Question: How do I get the mean threshold step per defect when the defect density varies across the wafer?

I stress analogue differential pairs symmetrically: both transistors of a pair have the same geometry and see the same bias and temperature for the same time. Afterwards I record the threshold shift of each transistor. In my model the shift is a sum of steps, one for each defect that has become charged, with a Poisson number of defects and exponentially distributed steps of mean h. At a fixed defect density this gives h = variance/(2 × mean). But my pairs come from all over the wafer, and the density changes from pair to pair with a distribution that I do not know. Can I use the fact that the two transistors of a pair are neighbours to get h without knowing that distribution? How many pairs would I need, and what does h imply for the drift of the input offset?

Answer

If the two transistors of a pair share the same local density, and their defect counts and steps are otherwise independent, then

h = (mean squared difference of the two shifts) / (4 × mean shift of one transistor)

for any distribution of the density that has a finite, positive mean. The reason is that the numerator and the denominator are both proportional to the local density, so that averaging over the wafer multiplies them by the same factor. Sections 1 to 5 prove this, and the later sections derive the statistical error and the offset drift.

1. Premises and conventions

Label the transistors of a pair i = 1, 2. Let Xᵢ be the threshold voltage of transistor i after the stress minus its own threshold voltage before the stress. A threshold mismatch present before the stress therefore drops out of Xᵢ. Take n-channel transistors that trap negative charge, and count the shifts as positive. The index i is omitted where a statement applies to either transistor.

P1 (additive steps). The shift of a transistor is the sum of the steps η of the N defects that the stress has left charged at the time of reading:

X = η₁ + η₂ + … + η_N,   (1)

with X = 0 if N = 0. The shifts are read without error.

P2 (shared local density). Each pair has a local areal density n of such defects, common to its two transistors. Both have the gate area A, so the expected number of charged defects in each is λ = nA. The dependence on stress bias, temperature and time is contained in n, and the stress is the same for both transistors.

P3 (Poisson counts). At given λ, the counts N₁ and N₂ are independent, and each has the Poisson distribution

P(N = k | λ) = e^(−λ) λᵏ/k!,   k = 0, 1, 2, …   (2)

P4 (exponential steps). The steps in both transistors are independent of one another, of the counts and of λ. Each has the probability density

f(η) = (1/h) e^(−η/h),   η ≥ 0,   (3)

with the same h for all pairs.

P5 (wafer variation). From pair to pair, λ follows an arbitrary distribution with a finite mean λ₀ > 0. Wherever the variance of λ appears, it is taken to be finite too, and the relative spread is written c = √Var(λ)/λ₀.

Two kinds of average occur. E[Y | λ] is the average of a quantity Y over counts and steps at a fixed λ, and E[Y] is the average over all pairs, including the variation of λ. They are connected by the law of total expectation,

E[Y] = E[ E[Y | λ] ],   (4)

which holds if Y is non-negative or if |Y| has a finite mean.

2. Moments of one step

Substituting y = η/h in the integral over (3) gives, for a whole number m,

E[ηᵐ] = hᵐ ∫₀^∞ yᵐ e^(−y) dy = m! hᵐ.

In particular,

E[η] = h,   E[η²] = 2h²,   Var(η) = h².   (5)

3. One transistor at a fixed density

Two moments of the count are needed. In the sums over (2), the factors k and k(k − 1) cancel against the factorial, and what remains is the exponential series:

E[N | λ] = λ e^(−λ) Σ_(k≥1) λ^(k−1)/(k − 1)! = λ,

E[N(N − 1) | λ] = λ² e^(−λ) Σ_(k≥2) λ^(k−2)/(k − 2)! = λ².   (6)

Now hold the count at N = k. By P4 the steps keep their distribution under this condition, so the sum (1) has the mean k E[η]. Its square consists of k squares of single steps and k(k − 1) products of two different steps. Different steps are independent, so each product has the mean (E[η])². Hence

E[X | N = k] = k E[η],

E[X² | N = k] = k E[η²] + k(k − 1) (E[η])².

Averaging over k with (6) gives

E[X | λ] = λ E[η],

E[X² | λ] = λ E[η²] + λ² (E[η])².

When the square of the mean is subtracted, the term in λ² cancels:

Var(X | λ) = λ E[η²].   (7)

The shape of the step distribution has not been used so far. Inserting the exponential moments (5) yields

E[X | λ] = λh,   Var(X | λ) = 2λh².   (8)

The variance divided by twice the mean is h, which is the fixed-density formula in the question.

4. What pooling single transistors gives

Write μ for the mean shift of one transistor over the wafer. From (4) and (8),

μ = E[X] = λ₀h.   (9)

The second moment at fixed λ is 2λh² + λ²h², so

E[X²] = 2λ₀h² + h² E[λ²].

Subtracting μ² = λ₀²h² gives the pooled variance,

Var(X) = 2λ₀h² + h² Var(λ) = 2hμ + c²μ².   (10)

The first term is the scatter at fixed density, and the second is the scatter of the local mean λh from pair to pair. Applied to the pooled data, the fixed-density formula therefore returns

h_single = Var(X)/(2μ) = h + c²μ/2 = h (1 + λ₀c²/2).   (11)

This exceeds h whenever c > 0. The excess is a property of the population, so a larger sample does not remove it. At fixed c it grows in proportion to the mean shift, and h_single then rises as the ageing proceeds although h is constant.

5. The difference within a pair

Define

D = X₁ − X₂.

At fixed λ both transistors have the mean shift λh, by P2 and (8). Introduce their deviations from it,

u = X₁ − λh,   v = X₂ − λh.

The common mean cancels in the difference, so D = u − v and E[D | λ] = 0. By P3 and P4, u and v are independent at fixed λ. Each has zero mean, so E[uv | λ] = 0. Expanding the square and using (8),

E[D² | λ] = E[u² | λ] − 2E[uv | λ] + E[v² | λ]

= 2λh² − 0 + 2λh² = 4λh².   (12)

The term λ²h², which brought Var(λ) into (10), is absent from (12). What remains is linear in λ, so its average depends on the distribution of λ through the mean λ₀ alone. Since D² is non-negative, (4) applies:

E[D²] = 4λ₀h².   (13)

Divide (13) by four times (9). The factor λ₀ is positive and finite, and it cancels:

E[(X₁ − X₂)²] / (4μ) = 4λ₀h²/(4λ₀h) = h.   (14)

This is the result. Of the factor 4, one factor 2 comes from the two transistors, whose variances add, and the other from E[η²] = 2h². The μ in the denominator is the mean shift per transistor, E[X₁ + X₂]/2.

Equations (9) and (13) use neither the shape nor the variance of the distribution of λ. The result (14) therefore holds under P1 to P5 even if that variance is infinite. It also holds at each stress time at which the premises are met, whatever the law by which n grows with time.

The density variation that has left (14) can be recovered from the same data. Independence at fixed λ gives E[X₁X₂ | λ] = λ²h². Averaging over λ and subtracting μ²,

Cov(X₁, X₂) = h² Var(λ) = c²μ².   (15)

Thus c = √Cov(X₁, X₂)/μ. The covariance equals the second term of (10), so (14) can also be read as the fixed-density formula with the shared part of the variance removed:

h = [Var(X) − Cov(X₁, X₂)]/(2μ).

6. A finite number of pairs

Add the premise that M pairs are drawn independently from the population of P5. For pair j, let Dⱼ be the difference and Sⱼ the sum of its two shifts. The sample version of the numerator of (14) is ΣDⱼ²/M, and the sample mean shift per transistor is ΣSⱼ/(2M). Provided that at least one shift is non-zero, the estimate of h is

h_M = ΣDⱼ² / (2 ΣSⱼ).   (16)

Both D² and S have finite means, 4λ₀h² and 2λ₀h. By the strong law of large numbers, h_M tends to h with probability one as M grows.

To find its scatter, take Var(λ) finite and define for each pair

R = D² − 2hS.

From (8) and (12), E[R | λ] = 4λh² − 2h × 2λh = 0. Subtracting h from (16) gives

h_M − h = ΣRⱼ / (2 ΣSⱼ).   (17)

The variance of R involves the third and fourth moments of the shift, which follow from the moment generating function. For one step and s < 1/h, integration over (3) gives E[e^(sη)] = 1/(1 − hs). For k independent steps this is raised to the power k, and the sum over (2) is again an exponential series:

E[e^(sX) | λ] = e^(−λ) Σ_(k≥0) [λ/(1 − hs)]ᵏ/k! = exp[λhs/(1 − hs)].

For |s| < 1/h the logarithm is the geometric series λ(hs + h²s² + h³s³ + …). The cumulant κₘ is by definition the coefficient of sᵐ/m! in this logarithm, so

κₘ = m! λhᵐ:   κ₂ = 2λh²,   κ₃ = 6λh³,   κ₄ = 24λh⁴.   (18)

The second, third and fourth central moments of a variable are κ₂, κ₃ and κ₄ + 3κ₂². These are the moments of u and of v. In the expansions that follow, each term containing u or v to the first power averages to zero, because the two are independent and have zero mean:

E[D⁴ | λ] = E[u⁴ + 6u²v² + v⁴ | λ] = 2κ₄ + 12κ₂² = 48(λ + λ²)h⁴,

E[D²(u + v) | λ] = E[u³ − u²v − uv² + v³ | λ] = 2κ₃ = 12λh³,

E[(u + v)² | λ] = 2κ₂ = 4λh².

Since S = 2λh + u + v, we can write

R = (D² − 4λh²) − 2h(u + v).

The first bracket has zero mean by (12), and its mean square is E[D⁴ | λ] − 16λ²h⁴ = (48λ + 32λ²)h⁴. The cross term in R² contributes −4h × 12λh³, and the square of the last term contributes 4h² × 4λh². Together,

E[R² | λ] = (48λ + 32λ² − 48λ + 16λ)h⁴ = (32λ² + 16λ)h⁴.   (19)

With E[λ²] = λ₀²(1 + c²) and E[R] = 0, the average over the wafer is

Var(R) = 16λ₀²h⁴ [2(1 + c²) + 1/λ₀].

Now multiply (17) by √M and write its right side as ΣRⱼ/√M divided by 2ΣSⱼ/M. The Rⱼ are independent and identically distributed with zero mean and finite variance, so by the central limit theorem the numerator tends in distribution to a normal variable of variance Var(R). The denominator tends to the constant 4λ₀h. By Slutsky's theorem, √M (h_M − h) then tends to a normal variable with zero mean and variance Var(R)/(4λ₀h)². The relative standard error in this large-M limit is

δ = √{ [2(1 + c²) + 1/λ₀] / M }.   (20)

The density variation thus leaves the limit of the estimate unchanged, but it widens the scatter through the factor 1 + c². Solving (20) for M, a relative standard error δ requires

M = [2(1 + c²) + 1/λ₀]/δ²   (21)

pairs.

7. What the ratio measures if a premise is changed

Each of the following three cases changes one premise and keeps the others.

(a) Steps that are not exponential. Let the steps have any distribution on η ≥ 0 with mean h and a finite second moment. Equation (7) still holds, so E[D²] = 2λ₀E[η²] and μ = λ₀h. Then

E[D²]/(4μ) = E[η²]/(2h) = (h/2) [1 + Var(η)/h²].   (22)

The density still cancels. The exponential form serves to make the square bracket equal to 2, and steps that all have the same height would give h/2.

(b) Unequal densities or unequal stress within a pair. Let the two transistors have expected counts λ₁ and λ₂ with finite second moments, and let λ₀ = E[λ₁ + λ₂]/2. At fixed λ₁ and λ₂, the difference D has the mean h(λ₁ − λ₂) and the variance 2h²(λ₁ + λ₂). Its mean square is the variance plus the squared mean. Averaging over pairs and dividing by 4μ = 4λ₀h gives

E[D²]/(4μ) = h { 1 + E[(λ₁ − λ₂)²]/(4λ₀) }.   (23)

Variation that the two transistors do not share therefore raises the ratio above h. This is the place where adjacency and symmetric stress enter, through P2.

(c) Reading errors. Let each recorded shift carry an additive error of zero mean and variance σ², independent of the shifts and of the other error. The mean shift is unchanged, while E[D²] gains 2σ². The ratio becomes h + σ²/(2μ), and for known σ the step height is

h = (E[D²] − 2σ²)/(4μ).   (24)

8. Offset drift of the differential pair

Return to P1 to P5 and add a circuit model. The two sources are joined at the potential V_S, and the loads are equal. Each drain current is the same strictly increasing function g of the overdrive V_G − V_S − V_T, where V_G is the gate potential and V_T the threshold voltage. The current does not depend on the drain voltage, and the stress changes V_T while leaving g unchanged.

Define the input offset V_os as the value of V_G1 − V_G2 at which the two currents are equal. Because g is strictly increasing, equal currents imply equal overdrives:

V_G1 − V_S − V_T1 = V_G2 − V_S − V_T2.

Hence V_os = V_T1 − V_T2, and the change of the offset caused by the stress is

ΔV_os = X₁ − X₂ = D.

By section 5 the drift has zero mean, and by (14) its root mean square over the wafer is

ΔV_rms = √E[D²] = 2√(hμ).   (25)

Two wafers with the same h and the same mean shift thus have the same rms offset drift, however differently the density is distributed over them. Conversely, the rms offset drift and the mean threshold shift determine the step height as h = ΔV_rms²/(4μ).

If the two transistors were instead treated as independent draws from the pooled distribution, the predicted drift would be √(2 Var(X)). By (10) this is

√(2 Var(X)) = 2√(hμ) × √(1 + λ₀c²/2),   (26)

which overstates (25) whenever c > 0.

9. Numerical illustration

Take a model differential pair with the following assumed parameters. Each gate is 200 nm wide and 100 nm long, the mean step is h = 0.5 mV, and the symmetric stress leaves a wafer-averaged density of charged defects n₀ = 2.0 × 10¹¹ cm⁻². For the wafer variation, assume that half of the pairs have the density n₀(1 − c) and the other half n₀(1 + c), with c = 0.3. This distribution has the mean n₀ and the relative spread c. The values below are expectation values of this model.

The mean number of charged defects per transistor is λ₀ = n₀A = 40. Equations (8) and (12) give, for the two groups:

Low-density pairs: λ = 28, mean shift 14 mV, mean squared difference 28 mV².

High-density pairs: λ = 52, mean shift 26 mV, mean squared difference 52 mV².

Averaging the two groups with equal weights gives μ = 20 mV and E[D²] = 40 mV². The pair formula (14), which needs no knowledge of the group to which a pair belongs, returns

E[D²]/(4μ) = 40 mV² / (4 × 20 mV) = 0.500 mV,

the assumed step height.

For single transistors, the pooled variance (10) consists of 20 mV² from the scatter at fixed density and 36 mV² from the density variation, which add up to 56 mV². The fixed-density formula (11) then returns h_single = 1.40 mV, which is 2.80 times the assumed step height. The second contribution is also the covariance (15) within a pair, and √Cov(X₁, X₂)/μ = 0.300 recovers the assumed spread.

The pair formula (14) stays at the assumed step height however widely the density varies, whereas h_single from (11) agrees with it only at c = 0 and rises quadratically from there. Both are plotted against c at fixed gate area and h = 0.5 mV, with h_single shown for λ₀ = 40 and for a quarter of that density, λ₀ = 10, where the excess is a quarter as large. The vertical line marks the spread c = 0.3 of this example.

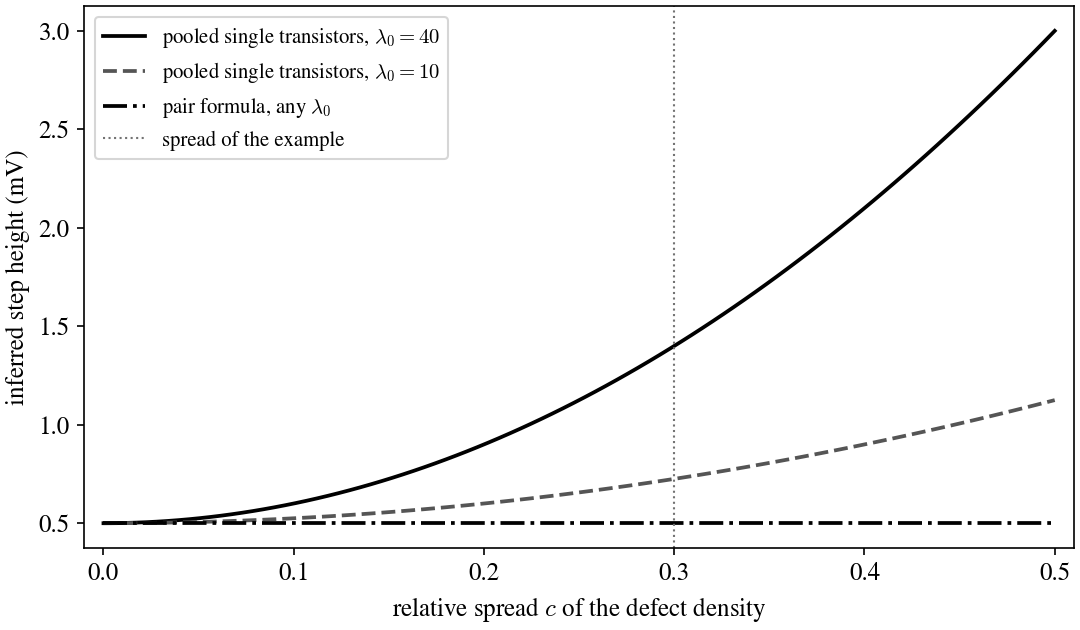

The rms offset drift (25) is 6.32 mV. Treating the two transistors as independent draws from the wafer, as in (26), would predict 10.6 mV.

With a sample of 500 pairs, the large-M formula (20) gives a relative standard error of 6.6 %, or 0.033 mV on the step height of 0.5 mV. By (21), a relative standard error of 5 % requires about 882 pairs.